A ferroelectric film is to hold an intermediate polarisation $P$ and then survive one stray pulse. State A is written by a pulse $+a$ on a film polarised fully down, state B by $-b$ on a film polarised fully up. Which state is safer?

Take a Preisach model: each two-state element switches up at $+u$ and down at $-d$, with $u,d>0$, and keeps its state in between. Let $w(\cdot)$ be the fraction of the total weight that meets a condition, and $P_s$ the saturation polarisation. Flipping a fraction $w$ changes $P$ by $2P_s w$.

**Same sign as the write pulse.** In A, the elements with $u\le a$ are already up. A further pulse $+v$ therefore changes $P$ by

$$2P_s\,w(a<u\le v),$$

which is zero for $v\le a$. Likewise, B ignores every negative pulse down to $-b$.

**Opposite sign.** Apply B's write pulse, $-b$, to A. It flips the elements that are up, $u\le a$, and can be turned down, $d\le b$. Now apply A's write pulse, $+a$, to B. It flips those that are down, $d\le b$, and can be turned up, $u\le a$. These are the same elements, so both changes have the size

$$h=2P_s\,w(u\le a,\ d\le b),$$

whatever the distribution of weights. ∎

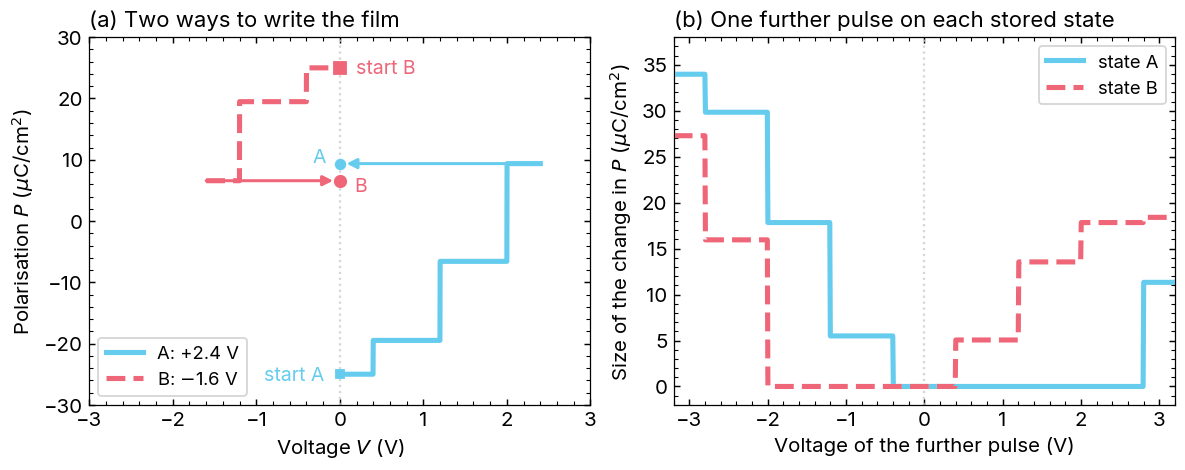

The film calculated here has 25 elements, with $a=2.4$ V and $b=1.6$ V. To test the identity, go to panel (b) and read the solid blue curve at $-1.6$ V, then the dashed salmon curve at $+2.4$ V. The two heights agree, and either one is $h$. Panel (a) starts at $\pm25$ µC/cm², so $2P_s=50$ µC/cm². Dividing $h$ by this gives a little over a third: the share of the film that both write pulses can switch.

The choice now depends on the stray pulse.

- **Positive only: A.** Its flat stretch at zero runs past the write voltage to the next switching threshold, while B begins to change at a much smaller positive voltage.
- **Negative only: B,** by the same argument on the left of the panel.
- **Either sign: B, for this pair.** Judge each state by its worse side. At an amplitude of 1.6 V, A's worse change is $h$, while B's is only about 13.5 µC/cm². At 2.4 V, B's worse change has risen to $h$, but A's is already about 30 µC/cm².

The identity thus gives B's advantage in volts: a stray pulse of unknown sign can do the same worst damage to A at 1.6 V as to B at 2.4 V. The smaller write pulse leaves the sturdier state here, although A and B store nearly the same polarisation.

This ranking is for a single pulse. The model has no time dependence, so it cannot tell whether many pulses below threshold would slowly wear either state down.

Time and hardware: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
